# Ballistic and interface parts of a contact resistivity

**Problem.** A metal silicide meets an n-type semiconductor over a large planar area. An atomistic calculation gives the transmission of electrons between a reservoir on the semiconductor side and one on the metal side.

(a) Express the two-reservoir specific resistivity $\rho$ by the number $M$ of semiconductor modes per area and their mean transmission $\bar T$.

(b) Separate $\rho$ into a ballistic (Sharvin) part and an excess due to reflection of the semiconductor modes.

(c) Compare this excess with the drop of a local electrochemical potential across the interface.

(d) Evaluate the parts for a model of a TiSi$_2$ contact on n-Si with $\bar T=$ 0.1.

## Premises and conventions

1. Electrons are non-interacting quasiparticles and cross the junction elastically and coherently. The junction comprises the interface and any depletion layer. The semiconductor lead begins beyond that layer.
2. Both leads are perfect crystals. The leads and the junction share a transverse periodic cell of area $A_c$, so the transverse wavevector $\mathbf k$ of this cell is conserved.
3. Each lead joins its reservoir without reflection. A scattering state has the occupation of the reservoir from which it comes.
4. Bands and transmission are the same for both spins. Modes are counted per spin, and the factor 2 for spin is written out.
5. The voltage $V$ is small, and terms of first order in $V$ are kept.

The elementary charge is $q>0$. The reservoirs have electrochemical potentials $\mu_s$ (semiconductor) and $\mu_m$ (metal), with $\mu_s-\mu_m=qV>0$. Electrons then flow from semiconductor to metal, and $J$ denotes the magnitude of the charge current density. The temperature is $\Theta$, and $f_s$, $f_m$ are the Fermi functions of the two reservoirs.

## Solution to (a): the two-reservoir resistivity

**Step 1: count modes per area.** A periodic area made of $N_k$ cells has $N_k$ allowed transverse wavevectors. Let $N_s(\mathbf k,E)$ be the number of propagating semiconductor modes that move towards the junction. The mode density per spin is

$$M_s(E)=\frac{1}{N_kA_c}\sum_{\mathbf k}N_s(\mathbf k,E).$$

Let $t$ be the matrix of transmission amplitudes from semiconductor to metal, normalised to unit flux. The total transmission per area and spin is

$$\mathcal T(E)=\frac{1}{N_kA_c}\sum_{\mathbf k}\mathrm{Tr}\,(t^\dagger t).$$

**Step 2: show that both directions have the same total transmission.** Let $r$ contain the reflection amplitudes on the semiconductor side and $t'$ the transmission amplitudes from metal to semiconductor. Flux conservation makes the full scattering matrix unitary. Its columns and rows that belong to the semiconductor give

$$r^\dagger r+t^\dagger t=1,\qquad rr^\dagger+t't'^\dagger=1.$$

Both unit matrices have dimension $N_s$, and $\mathrm{Tr}\,r^\dagger r=\mathrm{Tr}\,rr^\dagger$. Subtracting the traces yields

$$\mathrm{Tr}\,t^\dagger t=\mathrm{Tr}\,t't'^\dagger .$$

The same $\mathcal T(E)$ therefore governs both directions, even when the leads have different numbers of modes. Since $r^\dagger r$ has no negative eigenvalue, the first relation also gives $0\le\mathcal T(E)\le M_s(E)$.

**Step 3: find the current.** Take one incident mode with longitudinal wavevector $k$ and velocity $v=\hbar^{-1}\,dE/dk$. A lead of length $L$ has $L\,dk/2\pi$ states per spin in $dk$, and each carries the flux $v/L$. The length cancels, so the incident rate is

$$\frac{dk}{2\pi}\,v\,f_s=\frac{dE}{h}\,f_s .$$

The velocity has cancelled against the density of states. Multiplying by the transmission, summing over modes and spins, and subtracting the opposite flow gives

$$J=\frac{2q}{h}\int dE\;\mathcal T(E)\,[f_s(E)-f_m(E)].$$

**Step 4: linearise.** To first order in $V$,

$$f_s-f_m=qV\left(-\frac{\partial f}{\partial E}\right).$$

The difference is already of first order. The equilibrium $\mathcal T(E)$ is therefore sufficient in the integral. Define thermal averages over the equilibrium Fermi function:

$$M=\int dE\,M_s(E)\left(-\frac{\partial f}{\partial E}\right),\qquad
\bar T=\frac1M\int dE\,\mathcal T(E)\left(-\frac{\partial f}{\partial E}\right).$$

The bounds of Step 2 imply $0\le\bar T\le1$. The conductance per area is $J/V=(2q^2/h)M\bar T$, and for $\bar T>0$ its reciprocal is

$$\boxed{\rho=\frac{h}{2q^2M\bar T}}$$

The modes need not have equal transmissions, because they conduct in parallel and $\bar T$ is their mean. The mean must be taken before the reciprocal. If half of the modes transmit $\bar T+\delta$ and half $\bar T-\delta$, with $0<\delta<\bar T$, the mean of the reciprocals is $\bar T/(\bar T^2-\delta^2)$. This exceeds $1/\bar T$ and would overestimate the resistivity.

## Solution to (b): the separation

**Step 5: choose the reference.** Replace the junction by a continuation of the perfect semiconductor lead, with the same Fermi level relative to its bands and the same temperature. Nothing scatters an incident mode, so $\mathcal T(E)=M_s(E)$ and $\bar T=1$. The two-reservoir resistivity of this reference is the Sharvin part,

$$\rho_{\rm Sh}=\frac{h}{2q^2M}.$$

It is nonzero because a finite number of modes carries a finite current at a given voltage.

**Step 6: subtract the reference.** The excess is

$$\rho_{\rm ex}=\rho-\rho_{\rm Sh}
=\frac{h}{2q^2M}\left(\frac1{\bar T}-1\right),$$

and therefore

$$\boxed{\rho=\underbrace{\frac{h}{2q^2M}}_{\rho_{\rm Sh}}
+\underbrace{\frac{h}{2q^2M}\,\frac{1-\bar T}{\bar T}}_{\rho_{\rm ex}}}$$

The factor $1-\bar T$ is the mean reflection probability of the semiconductor modes. The excess vanishes at $\bar T=1$, while the Sharvin part remains. Dividing the two parts by their sum gives

$$\frac{\rho_{\rm Sh}}{\rho}=\bar T,\qquad \frac{\rho_{\rm ex}}{\rho}=1-\bar T .$$

**Step 7: express the result by two atomistic calculations.** Let $g_{\rm int}$ be the conductance per area of the junction and $g_{\rm ref}$ that of the reference in Step 5. Then

$$\bar T=\frac{g_{\rm int}}{g_{\rm ref}},\qquad
\rho_{\rm ex}=\frac1{g_{\rm int}}-\frac1{g_{\rm ref}} .$$

Both conductances per area are taken at the same temperature and position of the Fermi level in the semiconductor bands, as Step 5 requires. The same $M$ then enters both and cancels in the ratio.

## Solution to (c): the local potential drop

The excess in (b) is a difference between two complete two-reservoir systems. A local drop requires a definition of the potential on each side. Let the local electrochemical potential be that of an equilibrium distribution with the same mode occupation, summed over both directions of motion and integrated over energy.

**Step 8: find the occupation in the semiconductor.** Modes moving towards the junction have occupation $f_s$. Modes moving away contain reflected electrons from the semiconductor and transmitted electrons from the metal. By the row relation of Step 2, their summed occupation per area is $(M_s-\mathcal T)f_s+\mathcal T f_m$. Adding both directions gives

$$2M_sf_s-\mathcal T\,(f_s-f_m).$$

An equilibrium distribution whose potential lies $\delta_s$ below $\mu_s$ has, to first order, the summed occupation

$$2M_sf_s-2M_s\delta_s\left(-\frac{\partial f}{\partial E}\right).$$

Equating the energy integrals of the two expressions gives $2M\delta_s=M\bar T\,qV$, so

$$\delta_s=\frac{\bar T}{2}\,qV .$$

**Step 9: repeat for the metal.** Let $M_m$ be the thermally averaged mode density per spin of the metal. The same total transmission enters, but now it raises the occupation above that of the metal reservoir. The local potential lies above $\mu_m$ by

$$\delta_m=\frac{M\bar T}{2M_m}\,qV .$$

**Step 10: divide the drop by the current.** The local drop is $qV-\delta_s-\delta_m$. Division by $qJ$, with $J=(2q^2/h)M\bar T\,V$, gives

$$\rho_{\rm loc}=\frac{h}{2q^2}\left(\frac1{M\bar T}-\frac1{2M}-\frac1{2M_m}\right).$$

Subtracting the excess of Step 6 leaves

$$\boxed{\rho_{\rm loc}-\rho_{\rm ex}=\frac{h}{4q^2}\left(\frac1M-\frac1{M_m}\right)}$$

The two quantities agree if $M_m=M$. If the metal has more modes, $\rho_{\rm loc}$ is larger. The difference persists at $\bar T=1$: every semiconductor mode is then transmitted, but the metal modes have a mean transmission of $M/M_m<1$. The name "interface resistance" thus needs its reference stated. In (b) the reference is full transmission of the semiconductor modes. In (c) it is the pair of local potentials.

## Solution to (d): a model TiSi$_2$/n-Si contact

**Step 11: count the modes of the model semiconductor.** The n-type side is represented by $g_v=$ 6 equivalent isotropic parabolic valleys with effective mass $m^*=$ 0.3 $m_e$. Both values are assumed. The Fermi level lies an assumed 0.1 eV above the conduction-band edge $E_C$, and the temperature is 300 K.

At energy $E>E_C$, one valley contributes one incident mode for each transverse wavevector inside a circle of radius $k_E$, where $\hbar^2k_E^2/2m^*=E-E_C$. The density of transverse wavevectors per area is $1/(2\pi)^2$. Hence

$$M_s(E)=g_v\frac{\pi k_E^2}{(2\pi)^2}=\frac{g_vm^*}{2\pi\hbar^2}(E-E_C).$$

**Step 12: take the thermal average.** Integration by parts removes the derivative of $f$. The boundary terms vanish because $E-E_C$ is zero at the band edge and $f$ decays exponentially at high energy:

$$\int_{E_C}^{\infty}(E-E_C)\left(-\frac{\partial f}{\partial E}\right)dE
=\int_{E_C}^{\infty}f\,dE=k_B\Theta\ln(1+e^\eta),\qquad
\eta=\frac{E_F-E_C}{k_B\Theta}.$$

The mode density is therefore

$$M=\frac{g_vm^*k_B\Theta}{2\pi\hbar^2}\ln(1+e^\eta).$$

**Step 13: insert the values.** Here $\eta=$ 3.87, which gives $M=$ 0.378 nm$^{-2}$ per spin. The resistance of one spin-degenerate mode is $h/2q^2=$ 12906 Ω. For the local drop, the metal is given an assumed mode density $M_m=$ 10 nm$^{-2}$ per spin. The given mean transmission is $\bar T=$ 0.1.

| Quantity | Formula | Value (Ω cm²) |
|---|---|---|
| Sharvin part $\rho_{\rm Sh}$ | $h/(2q^2M)$ | 3.41 × 10⁻¹⁰ |
| Reflection excess $\rho_{\rm ex}$ | $h(1-\bar T)/(2q^2M\bar T)$ | 3.07 × 10⁻⁹ |
| Two-reservoir total $\rho$ | $h/(2q^2M\bar T)$ | 3.41 × 10⁻⁹ |
| Local drop per current density $\rho_{\rm loc}$ | Step 10 | 3.24 × 10⁻⁹ |

The excess is 9.0 times the Sharvin part and makes up a fraction 0.90 of the total. The local value exceeds $\rho_{\rm ex}$ by 1.64 × 10⁻¹⁰ Ω cm², because the model metal has more modes than the model semiconductor.

The mean transmission $\bar T$ is varied in the plot of the four resistivities, with the mode densities fixed at $M=$ 0.378 nm$^{-2}$ and $M_m=$ 10 nm$^{-2}$ per spin. The Sharvin part stays constant while the other three fall, and the excess drops below it at $\bar T=1/2$. Towards full transmission the total approaches the Sharvin part, and $\rho_{\rm ex}$ falls far below $\rho_{\rm loc}$.

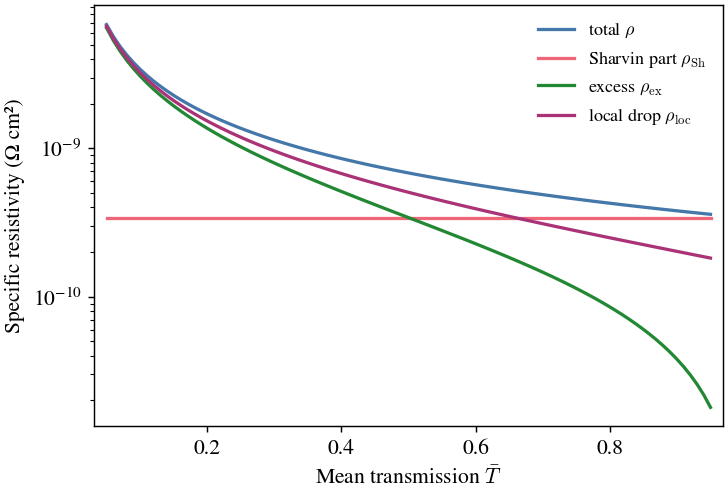

Raising $\bar T$ to unity at fixed $M$ would divide the total by 10 and leave $\rho_{\rm Sh}$. A further reduction of the two-reservoir resistivity would require a larger $M$. These resistivities belong to the model with its assumed valleys, mass, Fermi level and metal mode density. The fractions $\bar T$ and $1-\bar T$ depend on the given mean transmission alone.